Silane in a closed duct section: hydrogen burnout and heat release from pressure readings

Problem

A rigid section of exhaust duct is shut at both ends and holds 3.00 % silane by mole in dry air, averaged over the section. The mixing is uneven. The mixture is ignited. One absolute pressure gauge and one thermometer give the readings below. They were made for this exercise and are rounded as data are.

Before ignition:
  P₀ = 100.0 kPa at T₀ = 298.0 K

Peak after ignition:
  Pmax = 570 kPa

During slow cooling, with the gas at one uniform temperature at each reading:
  460 K: 150.6 kPa
  440 K: 144.1 kPa
  420 K: 137.7 kPa
  400 K: 130.9 kPa
  380 K: 124.5 kPa

Standard errors, independent of each other:
  each pressure before ignition and during cooling: 0.10 kPa
  each temperature: 0.20 K
  peak pressure: 5 kPa
  silane content: 0.03 % by mole of mixture

Find two quantities:
  w, the fraction of the silane's hydrogen that burns to steam;
  Q, the heat released at constant volume per mole of silane, referred to T₀.

Model

All silane reacts, and all its silicon ends as condensed silica. Hydrogen that doesn't burn stays as H₂:

  SiH₄ + (1 + w) O₂ → SiO₂(condensed) + 2w H₂O(gas) + 2(1 − w) H₂,  with 0 ≤ w ≤ 1.

Further premises:
  1. The gas is ideal, and the volume of the silica is neglected.
  2. Nothing leaks, and steam stays vapour at every reading used.
  3. Hydrogen stays unburned in silane-rich pockets, where the oxygen suffices for the silica but not for all the hydrogen. These pockets mix with the rest of the gas only when both are too cold to react, so the total amount of each species stays the same from the peak on.
  4. No heat leaves the contents before the peak. The walls are rigid, so no work is done either, and the internal energy is constant up to the peak.

Take air as 3.76 mol N₂ per mol O₂. The mixture then holds 6.79 mol O₂ per mol silane. Complete burning needs 2 mol, so the mixture as a whole is lean.

Step 1: count the gas

Per mole of silane, 2 + w moles of gas disappear and 2 moles of gas appear. Silica isn't counted, because it exerts no gas pressure. The change is −w. With silane mole fraction x, the ratio of burned to unburned gas moles is

  r = nb/nu = 1 − wx.   (1)

For complete burning, w = 1 and r = 1 − x. In a stoichiometric mixture each mole of silane comes with 2 mol O₂ and 7.52 mol N₂. Then r = 9.52/10.52 = 0.905. The lean mixture has a value of r closer to 1, because less silane is present per mole of gas.

Let the pressure be uniform at each reading, and let T be the mean gas temperature, weighted by moles. Summed over all parts of the gas, the ideal gas law at fixed volume gives, for any state after burning in which the steam is still vapour,

  P/P₀ = r T/T₀.   (2)

Step 2: find w from the cooling readings

By (2), the cooling readings lie on a line through the origin, P = sT, with slope s = rP₀/T₀. Minimising Σ(Pᵢ − sTᵢ)² gives

  s = ΣTᵢPᵢ / ΣTᵢ² = 0.32752 kPa/K.

A pressure error δPᵢ shifts s by Tᵢ δPᵢ/ΣTᵢ². A temperature error δTᵢ shifts it, to first order about the line, by −s Tᵢ δTᵢ/ΣTᵢ². Each reading therefore acts as if it had the pressure variance

  σ² = σ_P² + s²σ_T²,

and the slope has the standard error σ_s = σ/√(ΣTᵢ²) = 1.3 × 10⁻⁴ kPa/K.

The squared residuals, divided by σ² and summed, give 2.6. Five readings and one fitted slope lead to an expected value of 4 for Gaussian errors. The sum lies below it, so the scatter gives no reason to assume that the amount of gas changed during the series.

Now r and w follow:

  r = sT₀/P₀ = 0.9760
  w = (1 − r)/x = 0.800

No heat capacity and no heat of reaction enters w.

The cooling readings are compared with the limits w = 0 and w = 1 through the pressure deficit P₀T/T₀ − P, the amount by which the pressure falls short of that of an unchanged gas amount. The silane content is held at 3.00 %, with P₀ = 100.0 kPa and T₀ = 298.0 K. The readings scatter about the fitted line, which lies between the two limits and closer to complete burning.

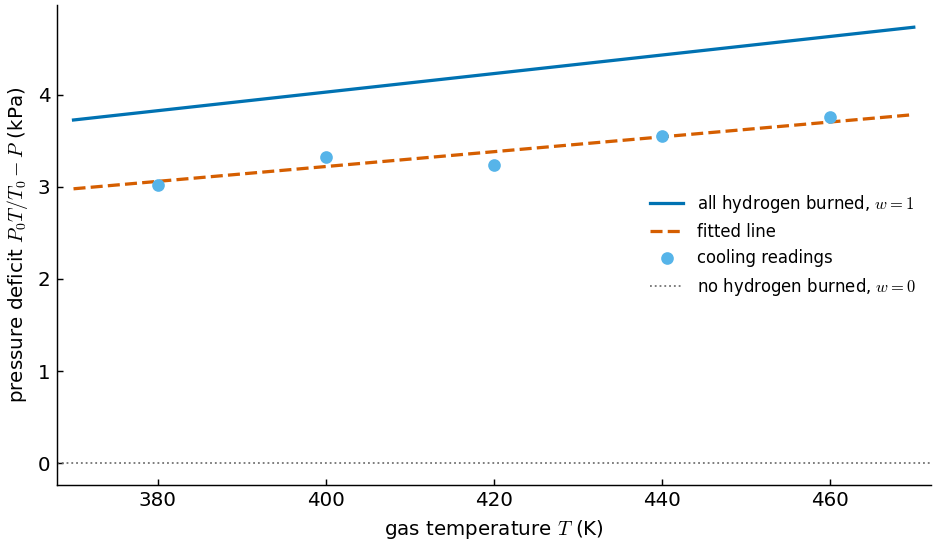

The readings also test the gas count. If silica were counted as a gas, (1) would become r = 1 + (1 − w)x, which is at least 1 for every allowed w. The measured r lies 19 standard errors below 1, with the error of r derived in step 4.

Step 3: find the peak temperature and Q

The gas amount at the peak equals that during cooling. The same line therefore serves as a thermometer for the mean gas temperature:

  Tb = Pmax/s = 1740 K.

Setting r = 1 instead would give T₀Pmax/P₀ = 1699 K, which is too low by the factor r.

For the energy balance, let the reaction run at T₀ and then bring the products to their state at the peak. Internal energy is a function of state, so this path gives the same total change as the real one. Take an assumed mean molar heat capacity at constant volume c_g = 26 J/(mol K) for the burned gas, and an assumed mean molar heat capacity c_s = 75 J/(mol K) for the silica. Each stands for the rise in internal energy per mole from T₀ to the peak state, divided by Tb − T₀, so c_s includes any heat of phase change of silica in that rise. Per mole of unburned mixture, constant internal energy requires

  xQ = (r c_g + x c_s)(Tb − T₀).   (3)

Hence

  Q = (r c_g/x + c_s)(Tb − T₀) = 1328 kJ/mol.

This is the model's value, since it rests on the two assumed heat capacities. Raising c_g by 1 % raises Q by 0.919 %, and raising c_s by 1 % raises Q by 0.081 %.

Q is the fall in internal energy. The heat at constant pressure is the fall in enthalpy. The gas amount changes by −w per mole of silane, so the two are related by

  −ΔH = Q + wRT₀ = 1330 kJ/mol.

Step 4: carry the errors through

Write ρ for the relative standard error of an input, for example ρ_P = σ_P/P₀. The inputs are s, P₀, T₀, Pmax and x. Their errors are independent, so first-order variances add.

For r, a product of powers,

  σ_r = r √(ρ_s² + ρ_P² + ρ_T²) = 0.0012.

For w = (1 − r)/x, the differential is dw = −dr/x − w dx/x, so

  σ_w² = (σ_r/x)² + (wρ_x)².   (4)

The factor 1/x = 33.3 shows why w needs careful pressure readings: w comes from the small difference 1 − r, divided by the small number x.

For Q, insert r and Tb into (3). The slope cancels in the product rTb, which leaves

  Q = G(B − r) + c_s(Tb − T₀),  with G = c_gT₀/x and B = Pmax/P₀.

Multiplying each partial derivative by its own input gives the change of Q per relative change of that input:

  s:     −(Gr + c_sTb)
  P₀:    −G(B − r)
  T₀:    G(B − 2r) − c_sT₀
  Pmax:  GB + c_sTb
  x:     −G(B − r)

A gain error common to all pressures changes s, P₀ and Pmax by the same relative amount. The three matching entries add to zero, so such an error leaves Q unchanged. It also leaves w unchanged, because r contains the ratio s/P₀.

Multiplying by the relative errors gives these contributions, without sign:

  slope s:  0.013 in w;  0.15 kJ/mol in Q
  P₀:       0.033 in w;  1.2 kJ/mol in Q
  T₀:       0.022 in w;  0.63 kJ/mol in Q
  Pmax:     none in w;  14 kJ/mol in Q
  x:        0.0080 in w;  12 kJ/mol in Q

The squares of each column add to the variance:

  w = 0.800 ± 0.042
  Q = 1328 ± 19 kJ/mol
  Tb = 1740 ± 15 K

The error of Q covers the readings and the silane content. Errors of c_g and c_s come on top, with the percentages from step 3. The largest contribution to the error of w comes from the pressure before ignition, and the largest to that of Q from the peak pressure. A better peak gauge would therefore improve Q and leave w as it is.

The two results share inputs. Adding the signed products of their contributions, and dividing by σ_wσ_Q, gives a correlation coefficient of 0.059. Use it when a further quantity is calculated from both w and Q.

Step 5: put the results back

Insert w and Q into (1) and (3), solve for Tb, and use (2). This returns Pmax/P₀ = 5.70, equal to the ratio of the readings. The agreement checks the algebra. It doesn't test the premises, because two parameters were fitted to two pieces of information: the cooling slope and the peak.

Two departures from the premises can be followed through the equations:

  Heat loss. If heat L per mole of silane leaves before the peak, the left side of (3) becomes x(Q − L). The value found above is then Q − L, so the true Q is larger by L. The value of w doesn't change.

  Leak. If a fraction λ of the burned gas escapes before the cooling series, the line gives (1 − wx)(1 − λ) in place of r. The inferred w is then too large by (1 − wx)λ/x. With the measured r as an estimate of 1 − wx, a loss of 0.1 % shifts w by 0.033.

What the result means for the duct

The burned gas still contains hydrogen. Its mole fraction in the gas as a whole, with steam counted as vapour, is

  y = 2(1 − w)x/(1 − wx) = 2[1 − (1 − x)/r] = 1.23 %.

The second form contains the independent quantities r and x, so

  σ_y² = [2(1 − x)σ_r/r²]² + (2σ_x/r)²,

which gives σ_y = 0.26 % by mole. The hydrogen content lies more than four standard errors above zero. If all the silane has reacted, as the model assumes, the readings show that part of its hydrogen remains as fuel in the duct gas.